# Response of the thermal factor of a gold bond pad

## Question

A gold bond pad with (111) fibre texture is held at $T$ = 400 K, and its 222 line is measured with X-rays of wavelength $\lambda$ = 0.154 nm. The thermal factor $D$ of a line is its integrated Bragg intensity divided by the intensity it would have with all atoms at rest on their sites.

Use the following model.

- Diffraction is kinematic. Each grain is treated as an unbounded, stress-free, monatomic fcc crystal with harmonic vibrations in thermal equilibrium.
- The vibrations have a Debye spectrum with one cutoff frequency. The sound speeds are those of an isotropic solid whose shear modulus is the mean of the Voigt and Reuss averages.
- The elastic constants are the compiled room-temperature values for gold listed by Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa.
- The atomic mass is $M$ = 197 amu, and the lattice parameter has the assumed value $a$ = 0.41 nm. The numerical results rest on this assumption and are those of the model pad.
- The elastic constants and $a$ are independent of temperature, except in change (g).

**Part 1.** Derive the Debye formula for the displacement parameter $B$, and evaluate $B$ and $D$ in this reference state.

**Part 2.** Predict by reasoning the sign and size of the response of $B$ and $D$ to each of the following changes. Each starts from the reference state.

- (a) The pad is heated to 500 K.
- (b) The pad is cooled to 20 K.
- (c) All three elastic constants are multiplied by $\kappa$ = 0.9.
- (d) The atomic mass is halved at fixed elastic constants and fixed $a$.
- (e) The 333 line is measured in place of the 222 line.
- (f) The wavelength is changed to 0.071 nm.
- (g) The lattice is allowed to expand freely between $T_r$ = 293 K, where $a$ and the elastic constants have the values above, and the pad temperature. The linear expansion coefficient is held at $\alpha$ = 14.2 ppm/K, the compiled value at $T_r$ listed by Kaye and Laby. The Debye temperature varies with volume as $V^{-\gamma}$, with an assumed Grüneisen parameter $\gamma$ = 3.

**Part 3.** Calculate the responses from the full formula and compare them with the predictions.

**Part 4.** Find the temperature at which the unchanged pad has the same thermal factors as the softened pad of (c).

## Solution

### Part 1. The formula and the reference state

**Intensity and displacement.** Let $\theta$ be the Bragg angle, half the scattering angle, so that the scattering vector has length $q=4\pi\sin\theta/\lambda$. Let $u$ be the component of an atom's displacement along that vector. In a harmonic crystal in equilibrium $u$ has a Gaussian distribution with zero mean, so

$$\langle e^{iqu}\rangle=\exp\left(-\tfrac12q^2\langle u^2\rangle\right).$$

The Bragg amplitude carries this factor and the intensity carries its square. With the definition $B=8\pi^2\langle u^2\rangle$,

$$D=e^{-L},\qquad L=q^2\langle u^2\rangle=2B\,\frac{\sin^2\theta}{\lambda^2}.\tag{1}$$

Let $N$ be the sum of the squares of the Miller indices. Bragg's law for a cubic lattice reads $\sin\theta/\lambda=\sqrt N/(2a)$, which gives

$$L=\frac{BN}{2a^2}.\tag{2}$$

Cubic symmetry makes the tensor of mean-square displacements isotropic. One value of $B$ therefore serves all lines and all grain orientations, and the texture does not enter $D$.

**Sum over modes.** A harmonic oscillator of mass $M$ and angular frequency $\omega$ has the mean-square displacement $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$, where $\hbar=h/2\pi$. In a monatomic cubic crystal $\langle u^2\rangle$ is the average of this quantity over the spectrum. The Debye spectrum, normalised to one, is $3\omega^2/\omega_D^3$ for $\omega<\omega_D$, so

$$\langle u^2\rangle=\frac{3\hbar}{2M\omega_D^3}\int_0^{\omega_D}\omega\coth\frac{\hbar\omega}{2k_BT}\,d\omega .$$

Put $\Theta=\hbar\omega_D/k_B$, $x=\Theta/T$ and $y=\hbar\omega/k_BT$. The identity $(y/2)\coth(y/2)=y/(e^y-1)+y/2$ splits the integral into a thermal part and a zero-point part. Multiplication by $8\pi^2$ gives

$$\boxed{B=\frac{6h^2}{Mk_B\Theta}\left[\frac{\varphi(x)}{x}+\frac14\right]},\qquad \varphi(x)=\frac1x\int_0^x\frac{y\,dy}{e^y-1}.\tag{3}$$

**Debye temperature.** The bulk modulus is $K=(C_{11}+2C_{12})/3$. The shear modulus is $G=(G_V+G_R)/2$, with

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

The fcc lattice has $n=4/a^3$ atoms per unit volume and the density $\rho=nM$. The sound speeds are $v_l=\sqrt{(K+4G/3)/\rho}$ and $v_t=\sqrt{G/\rho}$. A branch of speed $v$ has $\omega^3/(6\pi^2v^3)$ modes per unit volume below $\omega$. One longitudinal and two transverse branches must together hold $3n$ modes, so

$$\Theta=\frac{\hbar}{k_B}\left(\frac{18\pi^2n}{v_l^{-3}+2v_t^{-3}}\right)^{1/3}.\tag{4}$$

The data give $K$ = 173 GPa, $G$ = 27.6 GPa, $v_l$ = 3.32 km/s, $v_t$ = 1.21 km/s and $\Theta$ = 158 K.

**Reference state.** Here $x$ = 0.395 and $\varphi(x)$ = 0.9056, so $B$ = 0.9401 Å². The root-mean-square displacement along the scattering vector is 0.109 Å. The 222 line has $N=12$, which gives $L$ = 0.336 and $D$ = 0.7150.

### Part 2. Predictions by reasoning

**Rules of response.** Write Eq. (3) as a classical term times a quantum factor:

$$B=\frac{6h^2T}{Mk_B\Theta^2}\,F(x),\qquad F(x)=\varphi(x)+\frac x4=\frac1x\int_0^x\frac y2\coth\frac y2\,dy.\tag{5}$$

In the expansion $z\coth z=1+\sum_{j\ge1}2z^2/(z^2+j^2\pi^2)$, each term of the sum rises with $z>0$ and is smaller than $2z^2/(j^2\pi^2)$. These bounds sum to $z^2/3$. Setting $z=y/2$ and averaging over $y$ shows that $F$ rises with $x$ and obeys

$$1<F(x)<1+\frac{x^2}{36}.\tag{6}$$

The upper bound is also the expansion of $F$ to second order in $x$. In the reference state $F$ exceeds one by less than 0.43 %, rounded to two figures.

Define the logarithmic slope

$$\eta=\frac{d\ln F}{d\ln x}=\frac{(x/2)\coth(x/2)}{F(x)}-1 .$$

It is positive because $F$ rises. It is below one because $F/x=\int_0^1(t/2)\coth(xt/2)\,dt$ falls with $x$. Differentiating Eq. (5) gives

$$d\ln B=(1-\eta)\,d\ln T-(2-\eta)\,d\ln\Theta-d\ln M.\tag{7}$$

A common factor $\kappa$ on the elastic constants multiplies both $K$ and $G$ by $\kappa$. At fixed $a$, Eq. (4) then gives $\Theta\propto\sqrt{\kappa/M}$, and Eq. (7) becomes

$$d\ln B=(1-\eta)\,d\ln T-\left(1-\frac\eta2\right)d\ln\kappa-\frac\eta2\,d\ln M.\tag{8}$$

Since $0<\eta<1$ at every $x>0$, the signs in Eq. (8) hold for finite changes too. In the reference state $\eta$ = 0.00859, so the estimates near that state start from $B\propto T/\kappa$.

A prime marks the changed state, and $\Delta$ means changed value minus reference value. By Eq. (1), a relative change of $L$ is converted into one of $D$ by

$$\frac{\Delta D}{D}=\exp\left(-L\,\frac{\Delta L}{L}\right)-1.\tag{9}$$

For a fixed line and fixed $a$, Eq. (2) gives $\Delta L/L=\Delta B/B$.

**(a) Heating.** The temperature coefficient in Eq. (8) is positive, so $B$ rises and the line weakens. Proportionality to $T$ predicts $\Delta B/B$ = +25 %, and Eq. (9) gives $\Delta D/D$ = −8.05 %. Heating lowers $x$ and hence $F$, so the calculated rise of $B$ must be smaller than this estimate.

**(b) Cooling.** The same coefficient shows that $B$ falls and the line strengthens. Proportionality to $T$ would give 0.0470 Å². This lies below the zero-point term of Eq. (3), $B_z=3h^2/(2Mk_B\Theta)$ = 0.0924 Å², so a different estimate is needed. With $x'$ = 7.89, extend the integral in $\varphi$ to infinity, where its value is $\pi^2/6$:

$$B'\approx B_z\left(1+\frac{2\pi^2}{3x'^2}\right).$$

The integrand is positive, so this estimate is an upper bound on $B'$. It predicts $\Delta B/B$ = −89.1 % and $\Delta D/D$ = +34.9 %. As $T\to0$ the thermal factor approaches 0.968, which is below one because the zero-point motion remains.

**(c) Softer lattice.** Weaker restoring forces lower $\Theta$, so $B$ rises and the line weakens. From $B\propto1/\kappa$ the prediction is $\Delta B/B$ = +11.1 % and $\Delta D/D$ = −3.66 %. Softening lowers $x$ and $F$, so this estimate of $B'$ is again too high.

**(d) Lighter atoms.** Halving $M$ multiplies $\Theta$ by $\sqrt2$ and leaves $M\Theta^2$ unchanged. The classical term in Eq. (5) therefore stays fixed, and the whole response comes from $F$. Since $x^2$ doubles, the second-order expansion gives

$$\frac{\Delta B}{B}\approx\frac{2x^2}{36}-\frac{x^2}{36}=\frac{x^2}{36}.$$

The prediction is $\Delta B/B$ = +0.433 % and $\Delta D/D$ = −0.145 %. Halving $M$ at fixed $\Theta$ would double $B$, but it would require the elastic constants to be halved as well, which is a second change.

**(e) Higher order.** Equation (3) contains no Miller index, so $B$ is unchanged. The value of $N$ rises from 12 to 27, which multiplies $L$ by $9/4$. Hence $D'=D^{9/4}$ and $\Delta D/D$ = −34.3 %. The 333 line is accessible because Bragg's law gives $\sin\theta'$ = 0.976, which is below one.

**(f) Shorter wavelength.** The Bragg angle of the 222 line falls from 40.6° to 17.5°, while $\sin\theta/\lambda$ keeps the value $\sqrt N/(2a)$. Neither Eq. (2) nor Eq. (3) contains $\lambda$, so $B$ and $D$ are both unchanged.

**(g) Thermal expansion.** The linear strain is $\varepsilon=\alpha(T-T_r)$ = 0.152 %. The changed state has $a'=a(1+\varepsilon)$ and $\Theta'=\Theta(1+\varepsilon)^{-3\gamma}$. Two effects compete: the lower $\Theta$ raises $B$, and the wider plane spacing shortens the scattering vector. To first order in $\varepsilon$, Eqs. (7) and (2) give

$$\frac{\Delta B}{B}=3\gamma(2-\eta)\,\varepsilon,\qquad \frac{\Delta L}{L}=\left[3\gamma(2-\eta)-2\right]\varepsilon .$$

The line weakens if $\gamma$ exceeds $2/[3(2-\eta)]$ = 0.335, as the assumed value does. Setting $\eta$ to zero predicts $\Delta B/B\approx6\gamma\varepsilon$ = +2.73 %. With $\Delta L/L\approx(6\gamma-2)\varepsilon$, Eq. (9) gives $\Delta D/D$ = −0.812 %.

### Part 3. Calculation

For each changed state, $\varphi(x')$ is integrated numerically, $B'$ is taken from Eq. (3), and $D'$ follows from Eq. (1) at the Bragg angle of that state.

| Change | $x'$ | $B'$ (Å²) | $D'$ | $\Delta B/B$ (%) | $\Delta D/D$ (%) |
|---|---|---|---|---|---|
| Reference | 0.395 | 0.9401 | 0.7150 | 0 | 0 |
| (a) Heating | 0.316 | 1.173 | 0.6579 | +24.8 | −7.99 |
| (b) Cooling | 7.89 | 0.1021 | 0.9642 | −89.1 | +34.9 |
| (c) Softer lattice | 0.374 | 1.044 | 0.6889 | +11.1 | −3.64 |
| (d) Half the mass | 0.558 | 0.9441 | 0.7139 | +0.429 | −0.144 |
| (e) 333 line | 0.395 | 0.9401 | 0.4700 | 0 | −34.3 |
| (f) Shorter wavelength | 0.395 | 0.9401 | 0.7150 | 0 | 0 |
| (g) Expansion | 0.389 | 0.9660 | 0.7091 | +2.76 | −0.818 |

Every sign agrees with Part 2, and each nonzero predicted change differs from the calculated change by less than 2 % of that change. In (a), (b) and (c) the calculated $B'$ lies below the estimate, as the reasoning required.

The displacement parameter follows the classical term of Eq. (5) at high temperature and levels off towards $B_z$ = 0.0924 Å² on cooling, as the plot of $B$ against $T$ at fixed $M$ and $\Theta$ = 158 K shows. The full result of Eq. (3) lies above the classical term and below the low-temperature estimate $B_z[1+2\pi^2/(3x^2)]$. The reference state at 400 K and the cooled pad at 20 K lie on opposite sides of the crossover, which is why (a) and (b) need different estimates.

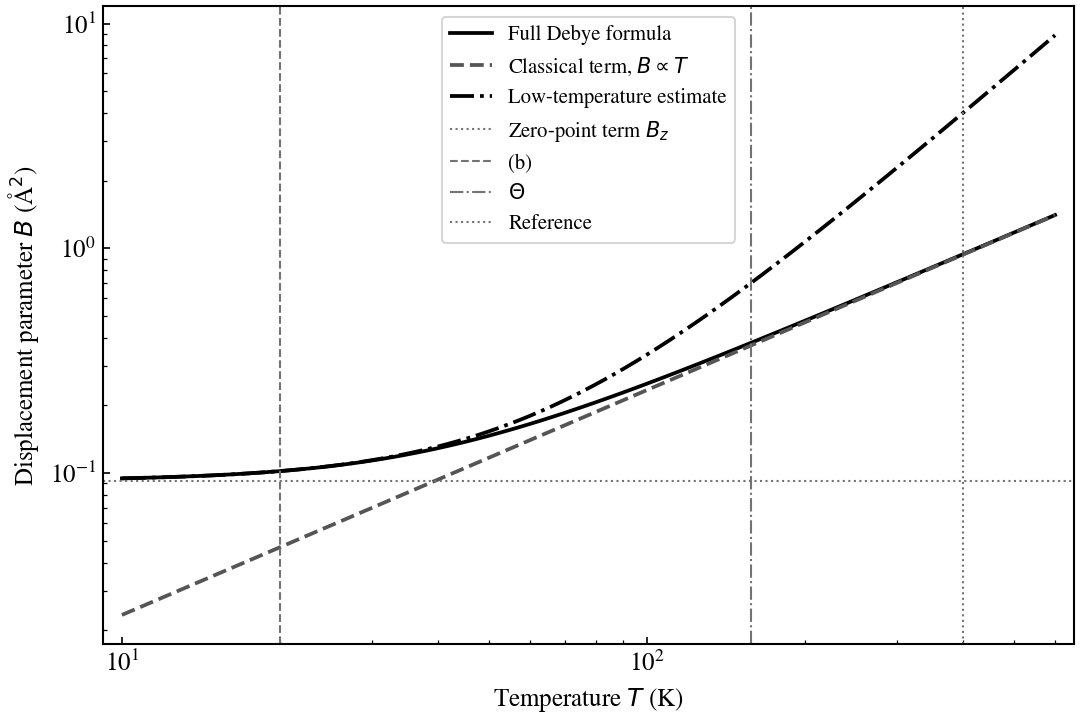

Halving the mass changes $B$ by less than one twentieth as much as the softening in (c). This follows from Eq. (8), where the mass enters with the coefficient $\eta/2$ and the stiffness with $1-\eta/2$.

### Part 4. The equivalent temperature

By Eq. (2), two states with the same $a$ and the same $B$ have the same thermal factor for every line. By Eq. (5), the unchanged pad at a temperature $T^*$ matches the softened pad at $T$ when

$$T^*F\!\left(\frac{\Theta}{T^*}\right)=\frac T\kappa\,F\!\left(\frac{\sqrt\kappa\,\Theta}{T}\right).$$

The left side rises without bound as $T^*$ increases and is smaller than the right side at $T^*=T$. There is therefore one solution, and it lies above $T$. Setting $F=1$ predicts $T^*\approx T/\kappa$ = 444.4 K, and the numerical root is $T^*$ = 444.6 K.

In this model the softening in (c) and a temperature rise of 44.6 K give the same set of thermal factors.